Dear colleague,

In a one-coordinate model, the rate at which hydrogen leaves a subsurface site of Ni(111) follows from the imaginary part of a free energy. I build the formula for you in eight problems and put in numbers in the ninth.

My premises are these. A particle of mass $m$ moves without friction in a smooth potential $V(x)$. There is a well at $x=0$, with $V(0)=0$ and $V''(0)=m\omega_0^2$, and a single barrier at $x_b$, with $V(x_b)=V_b$ and $V''(x_b)=-m\omega_b^2$. Beyond the barrier the potential falls below the bottom of the well, and an escaped particle does not return. The well stays in thermal equilibrium at $\beta=1/k_BT$. The barrier is high compared with $\hbar\omega_0$, $\hbar\omega_b$ and $k_BT$, and I work to leading order in steepest descent. A dot denotes a derivative with respect to imaginary time $\tau$, whose period is $P=\beta\hbar$.

## Problem 1. A rate from a complex free energy

Give the levels of the well the complex energies $E_n-i\hbar\Gamma_n/2$, so that the population of level $n$ decays at the rate $\Gamma_n$. Relate the thermal average $k$ of the $\Gamma_n$ to $F=-\beta^{-1}\ln Z$.

**Solution.** To first order in $\beta\hbar\Gamma_n$,

$$Z=\sum_n e^{-\beta E_n}\left(1+\tfrac{i}{2}\beta\hbar\Gamma_n\right)=Z_0\left(1+\tfrac{i}{2}\beta\hbar k\right),\qquad Z_0=\sum_n e^{-\beta E_n}.$$

Expanding the logarithm gives $\operatorname{Im}F=-\operatorname{Im}Z/(\beta Z_0)=-\hbar k/2$, so

$$k=\frac{2}{\hbar}\,|\operatorname{Im}F|=\frac{2\operatorname{Im}Z}{PZ_0}. \tag{1}$$

The **Im F premise** is that $\operatorname{Im}Z$ can be taken from the integral over paths of period $P$,

$$Z=\oint\mathcal Dx\;e^{-S/\hbar},\qquad S=\int_0^P\left[\tfrac12m\dot x^2+V(x)\right]d\tau,$$

with the contour continued into the complex plane at a stationary path in the barrier region. The neighbourhood of the constant path $x=0$ supplies the real part, $Z_0=1/[2\sinh(P\omega_0/2)]$. I keep one barrier path for the imaginary part. Equation (1) counts decay from levels inside the well, so I adopt it when that path has an energy below $V_b$. Problem 6 treats the other case.

## Problem 2. The orbit and the crossover temperature

Find the stationary paths in the barrier region, their actions, and the temperatures at which they exist.

**Solution.** Stationarity of $S$ gives $m\ddot x=V'(x)$, which is motion in the inverted potential. It conserves $E=V(x)-\tfrac12m\dot x^2$. One solution is the constant path $x=x_b$, with action $PV_b$.

For $0<E<V_b$ there is also an orbit that runs back and forth between the turning points $x_1<x_b<x_2$, where $V=E$. The **instanton** is the orbit that makes one round trip in the time $\beta\hbar$. Define

$$S_0=\int_0^P m\dot x^2\,d\tau=2\int_{x_1}^{x_2}\sqrt{2m(V-E)}\;dx. \tag{2}$$

Differentiation gives $dS_0/dE=-P(E)$, where $P(E)=2\int_{x_1}^{x_2}dx\,\sqrt{m/[2(V-E)]}$ is the period. The condition $P(E)=\beta\hbar$ selects the energy. Since $V=E+\tfrac12m\dot x^2$, the full action is $S=S_0+PE$, and therefore $dS/dP=E$.

As $E\to V_b$ the orbit becomes a small harmonic oscillation of period $P_c=2\pi/\omega_b$. As $E\to0$ the period diverges. I add the premise that $P'=dP/dE$ is negative throughout $0<E\le V_b$. There is then one instanton at each temperature below

$$T_c=\frac{\hbar\omega_b}{2\pi k_B}, \tag{3}$$

and none above. Because $dS/dP=E<V_b$, its action lies below that of the constant path. I keep the instanton below $T_c$ and the constant path above.

## Problem 3. The zero mode

Show that the velocity of the instanton is a fluctuation that costs no action, and integrate over it.

**Solution.** Write a neighbouring path as $x(\tau)+m^{-1/2}\sum_n c_ny_n(\tau)$. The $y_n$ are orthonormal periodic eigenfunctions, with eigenvalues $\lambda_n$, of

$$M=-\frac{d^2}{d\tau^2}+\frac{V''(x(\tau))}{m}.$$

To second order the action is $S+\tfrac12\sum_n\lambda_nc_n^2$. I take the measure to be $\mathcal N\prod_n dc_n/\sqrt{2\pi\hbar}$, so that each positive mode contributes $\lambda_n^{-1/2}$. The constant $\mathcal N$ does not depend on the potential, and I absorb it by defining $\operatorname{Det}M=\mathcal N^{-2}\prod_n\lambda_n$. It is fixed by requiring $\operatorname{Det}M=Z_0^{-2}=4\sinh^2(P\omega_0/2)$ for the path $x=0$.

Differentiating the equation of motion gives $m\,d^2\dot x/d\tau^2=V''\dot x$, that is, $M\dot x=0$. The velocity is periodic, so it is an eigenfunction with eigenvalue zero. By (2), its normalised form is $y_z=\sqrt{m/S_0}\;\dot x$.

This mode shifts the orbit in time. A shift $d\tau_0$ changes the path by $\dot x\,d\tau_0$, and a change $dc_z$ changes it by $\dot x\,dc_z/\sqrt{S_0}$. Hence $dc_z=\sqrt{S_0}\,d\tau_0$. Shifts between $0$ and $\beta\hbar$ produce each distinct copy of the orbit once, and all copies have the same action. The integral over the zero mode is therefore the Jacobian factor

$$J=\int\frac{dc_z}{\sqrt{2\pi\hbar}}=\beta\hbar\sqrt{\frac{S_0}{2\pi\hbar}}. \tag{4}$$

It contains $S_0$, which is smaller than the full action by $PE$.

## Problem 4. The negative mode

Show that $M$ has a negative eigenvalue, and find the factor it contributes.

**Solution.** The oscillation theorem for periodic Sturm–Liouville problems orders the eigenvalues as $\lambda_0<\lambda_1\le\lambda_2<\lambda_3\le\dots$. The eigenfunction of $\lambda_0$ has no node, those of $\lambda_1$ and $\lambda_2$ have two nodes per period, and the higher ones have four or more. The velocity changes sign at the two turning points, so it has two nodes. The zero eigenvalue is thus $\lambda_1$ or $\lambda_2$, and in either case $\lambda_0<0$. Problem 5 will show that it is $\lambda_1$, which leaves a single negative mode.

The nodeless mode displaces the whole path toward the well or toward the exit. Along it the action has a maximum at $c_0=0$, and the Gaussian integral over real $c_0$ diverges. Here the Im F premise enters. The contour arrives from the well side along the real axis, and that portion belongs to the real part of $Z$. At $c_0=0$ it turns into the direction of steepest descent, $c_0=it$ with $t>0$:

$$\int_0^{i\infty}\frac{dc_0}{\sqrt{2\pi\hbar}}\,e^{|\lambda_0|c_0^2/2\hbar}=i\int_0^\infty\frac{dt}{\sqrt{2\pi\hbar}}\,e^{-|\lambda_0|t^2/2\hbar}=\frac{i}{2}\,|\lambda_0|^{-1/2}. \tag{5}$$

The factor $i$ comes from the turn, and the factor $1/2$ from covering half of the Gaussian. The opposite turn gives the complex conjugate. I choose the one with $\operatorname{Im}Z>0$, which describes decay according to Problem 1.

Let $\operatorname{Det}'M$ be the determinant with the zero eigenvalue left out. Combining (4), (5) and the positive modes gives

$$\operatorname{Im}Z=\frac12\,\beta\hbar\sqrt{\frac{S_0}{2\pi\hbar}}\;|\operatorname{Det}'M|^{-1/2}\,e^{-S/\hbar}. \tag{6}$$

## Problem 5. The rate below the crossover

Express $\operatorname{Det}'M$ through the orbit, count the negative modes, and obtain $k$.

**Solution.** Let $Y(\lambda)$ be the matrix that carries the data $(y,\dot y)$ of a solution of $My=\lambda y$ through one period. For periodic boundary conditions the Gelfand–Yaglom theorem states that

$$\operatorname{Det}(M-\lambda)=\operatorname{tr}Y(\lambda)-2.$$

For the path $x=0$ this gives $2\cosh P\omega_0-2=4\sinh^2(P\omega_0/2)$ at $\lambda=0$, which is our normalisation. On the instanton the zero mode contributes a factor $-\lambda$, so $\operatorname{Det}'M=-d\operatorname{tr}Y/d\lambda$ at $\lambda=0$.

Start each orbit $x(\tau,E)$ at its inner turning point. Two solutions of $My=0$ are $u=\dot x$ and $w=\partial x/\partial E$. Differentiating $E=V-\tfrac12m\dot x^2$ with respect to $E$ gives $m(\dot uw-u\dot w)=1$. Differentiating $x(\tau+P(E),E)=x(\tau,E)$ gives $w(\tau+P)=w(\tau)-P'u(\tau)$.

For small $\lambda$ put $y=au+bw$ and $\dot y=a\dot u+b\dot w$. Variation of constants yields $\dot a=-m\lambda wy$ and $\dot b=m\lambda uy$. Integrate these over one period to first order in $\lambda$, and then use the shift of $w$. In the basis $(u,w)$ the result is

$$Y=\begin{pmatrix}1&-P'\\0&1\end{pmatrix}\begin{pmatrix}1-\lambda A&-\lambda B\\ \lambda S_0&1+\lambda A\end{pmatrix},$$

with $A=m\int_0^Puw\,d\tau$ and $B=m\int_0^Pw^2\,d\tau$. The trace is $2-\lambda S_0P'$, so

$$\operatorname{Det}'M=S_0P'. \tag{7}$$

Since $P'<0$, the number of negative eigenvalues is odd. Problem 4 allowed one or two, so there is one. When (7) is inserted in (6), $S_0$ cancels from the prefactor, and (1) gives

$$k_<=\frac{2}{\hbar}|\operatorname{Im}F|=\frac{e^{-S/\hbar}}{Z_0\sqrt{2\pi\hbar|P'|}}\qquad(T<T_c). \tag{8}$$

## Problem 6. The rate above the crossover

Find $\operatorname{Im}Z$ for $T>T_c$. Fix the factor that converts $|\operatorname{Im}F|$ into a rate by requiring agreement with the thermal flux through the barrier,

$$kZ_0=\frac{1}{2\pi\hbar}\int dE\;\frac{e^{-\beta E}}{1+e^{S_0(E)/\hbar}}. \tag{9}$$

This flux is my second premise. It uses Kemble's semiclassical transmission probability $1/(1+e^{S_0/\hbar})$ for a smooth barrier, with $S_0$ continued to negative values above the top.

**Solution.** On the constant path $x=x_b$ the eigenvalues are $(2\pi n/P)^2-\omega_b^2$, with $n=0,\pm1,\pm2,\dots$. For $T>T_c$ the one with $n=0$ is negative and the rest are positive, so there is no zero mode and no Jacobian. The determinant is $2\cos P\omega_b-2=-4\sin^2(P\omega_b/2)$. With the factor $i/2$ from (5),

$$\operatorname{Im}Z=\frac{e^{-\beta V_b}}{4\sin(P\omega_b/2)}.$$

In (9) I expand about the barrier top to the same order, $S_0=2\pi(V_b-E)/\omega_b$. Put $s=2\pi(E-V_b)/\hbar\omega_b$ and $r=T_c/T$, so that $\pi r=P\omega_b/2$. For $0<r<1$,

$$\int_{-\infty}^{\infty}\frac{e^{-rs}}{1+e^{-s}}\,ds=\frac{\pi}{\sin\pi r},\qquad kZ_0=\frac{\omega_b\,e^{-\beta V_b}}{4\pi\sin(P\omega_b/2)}.$$

Thus $kZ_0=(\omega_b/\pi)\operatorname{Im}Z$, and with $\operatorname{Im}Z=\beta Z_0|\operatorname{Im}F|$,

$$k_>=\frac{\beta\omega_b}{\pi}|\operatorname{Im}F|=\frac{\omega_b}{2\pi}\,\frac{\sinh(P\omega_0/2)}{\sin(P\omega_b/2)}\,e^{-\beta V_b}\qquad(T>T_c). \tag{10}$$

As $\hbar\to0$ this becomes the classical transition-state rate $k_{\rm cl}=(\omega_0/2\pi)e^{-\beta V_b}$.

Below $T_c$, at energies where $S_0\gg\hbar$, the integrand of (9) is $e^{-(S_0+\beta\hbar E)/\hbar}$. It peaks at $P(E)=\beta\hbar$, where $d^2S_0/dE^2=|P'|$, so the peak has the width $\sqrt{\hbar/|P'|}$. Suppose that the orbit energy lies many such widths away from both $0$ and $V_b$. The Gaussian integral then supplies $\sqrt{2\pi\hbar/|P'|}$, and division by $2\pi\hbar Z_0$ gives (8). Under these conditions the two premises agree, including the half in (5).

## Problem 7. Matching at the crossover

Show that the two rate formulas join at $T_c$.

**Solution.** By (3), $\beta\omega_b/\pi=(2/\hbar)(T_c/T)$. The two conversion factors are therefore equal at $T_c$.

The Gaussian values of $\operatorname{Im}F$ do not yet join, since (10) diverges at $T_c$ while (8) stays finite. The divergence comes from the pair $n=\pm1$, whose eigenvalue passes through zero:

$$\mu=(2\pi/P)^2-\omega_b^2\simeq2\omega_b^2(P_c-P)/P_c.$$

For this pair I keep the quartic term of the action, and I work to leading order in $P_c-P$. A time shift rotates the cosine and sine amplitudes $c$ and $c'$ into each other, so the action depends on them through $\rho=(c^2+c'^2)/2$. With the other modes at their stationary values,

$$S=PV_b+\mu\rho+g\rho^2.$$

To find $g$, take $\mu<0$. The minimum at $\rho=-\mu/2g$ is the instanton, with $S-PV_b=-\mu^2/4g$. Integrating $dS/dP=E$ from $P_c$ gives $S-PV_b=-(P-P_c)^2/(2|P_c'|)$, where $P_c'$ is $P'$ at the barrier top. Comparison yields $g=2\omega_b^4|P_c'|/P_c^2$, which is positive.

The Gaussian factor $1/\mu$ of the pair is now replaced by

$$\int_0^\infty\frac{d\rho}{\hbar}\,e^{-(\mu\rho+g\rho^2)/\hbar}=\frac12\sqrt{\frac{\pi}{g\hbar}}\;e^{z^2}\operatorname{erfc}z,\qquad z=\frac{\mu}{2\sqrt{g\hbar}}\simeq\frac{P_c-P}{\sqrt{2\hbar|P_c'|}}.$$

From here on I use the last expression as the definition of $z$. Multiply $\operatorname{Im}Z$ of Problem 6 by $\mu$ and by this integral, and use $\mu/[2\sin(P\omega_b/2)]\to2\omega_b/P_c$. The result is continuous through $z=0$. With the common conversion factor it gives

$$k=\frac{e^{-\beta V_b}\,e^{z^2}\operatorname{erfc}z}{2Z_0\sqrt{2\pi\hbar|P_c'|}}\qquad(T\text{ near }T_c). \tag{11}$$

The rate thus has the same limit from both sides, and that limit is half the value of (8) at $T_c$.

Near $T_c$ we have $e^{z^2-\beta V_b}=e^{-S/\hbar}$ on the cold side, and $k_>Z_0\simeq e^{-\beta V_b}/[2\pi(P_c-P)]$ on the warm side. Equation (11) can therefore be written as $fk_<$ or $fk_>$, with

$$f=\tfrac12\operatorname{erfc}z\quad(z\le0),\qquad f=\sqrt\pi\,z\,e^{z^2}\operatorname{erfc}z\quad(z>0). \tag{12}$$

Both branches tend to one for large $|z|$. I use $fk_<$ and $fk_>$ as the rate on their respective sides, since they reduce to (11) near $T_c$ and to (8) and (10) for large $|z|$.

## Problem 8. A cubic barrier

Evaluate the orbit quantities and the rate at $T\to0$ for

$$V=V_b(3q^2-2q^3),\qquad q=x/x_b.$$

**Solution.** Here $\omega_0=\omega_b\equiv\omega$, with $m\omega^2=6V_b/x_b^2$. Put $\eta=1-E/V_b$. The substitution $q=\tfrac12+\cos(\pi/3-2\alpha/3)$ turns the potential into $V_b\cos^2\alpha$. A second substitution, $\sin\alpha=\sqrt\eta\,\sin\theta$, maps the turning points to $\theta=\pm\pi/2$. The part of the period integral that is odd in $\theta$ drops out, leaving

$$P=\frac2\omega\int_{-\pi/2}^{\pi/2}\frac{\cos(2\alpha/3)}{\cos\alpha}\,d\theta=P_c\;{}_2F_1\!\left(\tfrac16,\tfrac56;1;\eta\right). \tag{13}$$

The last step uses the hypergeometric identity $\cos(2\alpha/3)/\cos\alpha={}_2F_1(\tfrac16,\tfrac56;\tfrac12;\sin^2\alpha)$, integrated term by term.

Define $G(\eta)={}_2F_1(\tfrac16,\tfrac56;2;\eta)$. Integrating (13) from the barrier top gives $S_0$, and differentiating it gives $P'$ after Euler's transformation:

$$S_0=P_cV_b\,\eta\,G(\eta),\qquad P'=-\frac{5P_c}{36V_b}\,\frac{G(\eta)}{1-\eta}. \tag{14}$$

The series for $G$ has positive coefficients, so the premise $P'<0$ holds. At the barrier top $|P_c'|=5P_c/(36V_b)$.

As $T\to0$, $\eta\to1$, and Gauss's sum gives $G(1)=18/(5\pi)$. Hence $S\to36V_b/(5\omega)$ and $|P'|\simeq1/(\omega E)$. The logarithmic limit of (13) is $\omega P\simeq\ln(2^4\,3^3\,V_b/E)$, so $E\simeq2^4\,3^3\,V_b\,e^{-\omega P}$. In (8) the factor $e^{-\omega P/2}$ from $\sqrt E$ cancels against $1/Z_0\simeq e^{\omega P/2}$. The rate approaches the constant

$$k_0=6\omega\sqrt{\frac{6V_b}{\pi\hbar\omega}}\;\exp\!\left(-\frac{36V_b}{5\hbar\omega}\right). \tag{15}$$

## Problem 9. Hydrogen below Ni(111)

Let $x$ measure the displacement of the atom from its subsurface site toward the surface. Hold the lattice rigid and use the cubic potential, with an assumed barrier $V_b$ of 0.5 eV and an assumed vibrational quantum $\hbar\omega$ of 0.1 eV for H. Take the masses of H and D as 1.008 amu and 2.014 amu, moving in the same potential. Find the escape rate from 300 K downward, and the isotope effect. Because the parameters are assumed, the results belong to this model of the site and are not properties of nickel.

**Solution.** The barrier top lies at $x_b$ = 1.12 Å, and (3) gives $T_c$ = 185 K. The crossover variable is $z=z_\ast(1-T_c/T)$, with $z_\ast=\sqrt{18V_b/(5k_BT_c)}$ = 10.6. Below $T_c$ I solve (13) for $\eta$ with $P/P_c=T_c/T$, and then use (14).

You can follow each piece at 130 K. The orbit has $E/V_b$ = 0.0592, $S_0/\hbar$ = 33.1 and $S/\hbar$ = 35.7. The zero mode contributes $J$ = 1.35 × 10⁻¹³ s, and (7) gives $\operatorname{Det}'M$ = −4.73 × 10⁻²⁷ s². With the half from the negative mode, (6) leads to $|\operatorname{Im}F|$ = 2.96 × 10⁻¹⁶ eV. Multiplication by $2/\hbar$ gives $k_<$ = 0.899 s⁻¹.

The rates $k$ in the table include the factor $f$ of (12).

| $T$ (K) | Equation | $E/V_b$ of the path | $f$ | $k$ (s⁻¹) | $k_{\rm cl}$ (s⁻¹) |
|---|---|---|---|---|---|
| 300 | (10) | 1 | 0.972 | 3.39 × 10⁵ | 9.63 × 10⁴ |
| 200 | (10) | 1 | 0.699 | 162 | 6.08 |
| 185 | (11) | 1 | 1/2 | 38.1 | 0.549 |
| 170 | (8) | 0.543 | 0.903 | 8.59 | 0.0364 |
| 130 | (8) | 0.0592 | 1 | 0.899 | 9.99 × 10⁻⁷ |
| 100 | (8) | 0.00396 | 1 | 0.669 | 1.53 × 10⁻¹² |
| 0 | (15) | 0 | 1 | 0.653 | 0 |

At 300 K the rate is 3.52 times the classical one, and at $T_c$ the ratio is 69.3. At 100 K the rate is 1.02 times its zero-temperature limit, so the Arrhenius plot has flattened into a plateau. In that limit the subsurface population decays with a half-life $\ln2/k_0$ of 1.06 s.

For D the frequency is multiplied by $\sqrt{m_{\rm H}/m_{\rm D}}$, which lowers $T_c$ to 131 K. The exponent $36V_b/(5\hbar\omega)$ in (15) rises from 36 to 50.9, and the plateau rate falls to 1.88 × 10⁻⁷ s⁻¹. For your isotope comparison, the model therefore predicts a ratio $k_{\rm H}/k_{\rm D}$ that grows from 2.68 at 300 K to 3.47 × 10⁶ on the low-temperature plateau.

Each isotope's Arrhenius curve bends toward a plateau near its own $T_c$, whereas the classical rate for H keeps falling along a straight line. The curves are $fk_>$ above $T_c$ and $fk_<$ below it, for $V_b$ = 0.5 eV and $\hbar\omega$ = 0.1 eV for H. You can see the isotope gap open as the rate for D continues to drop after that for H has begun to level off.

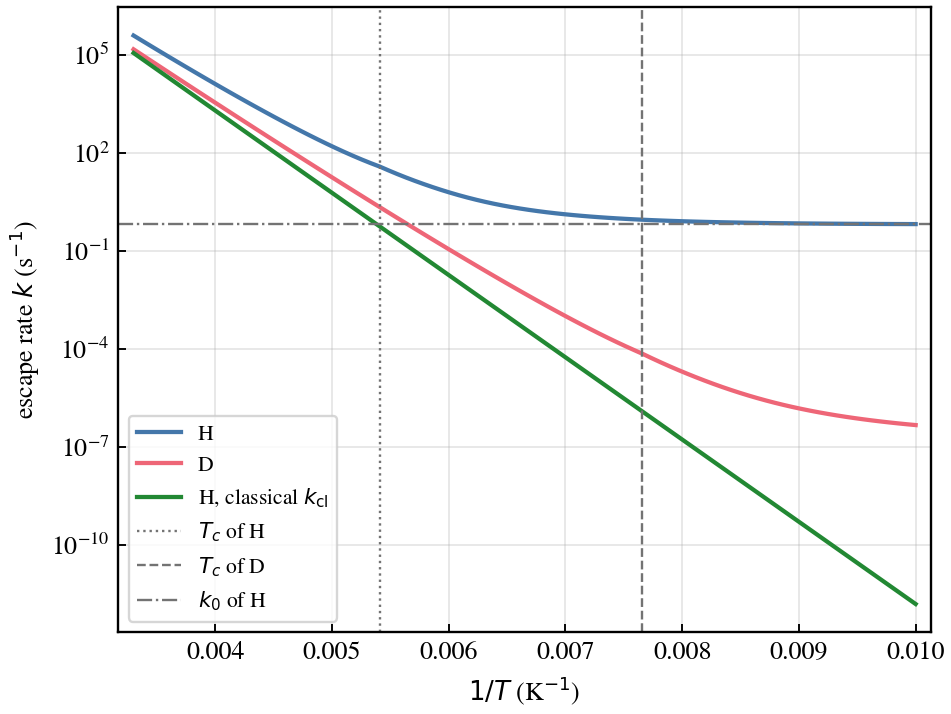

Yours,

Your colleague in theory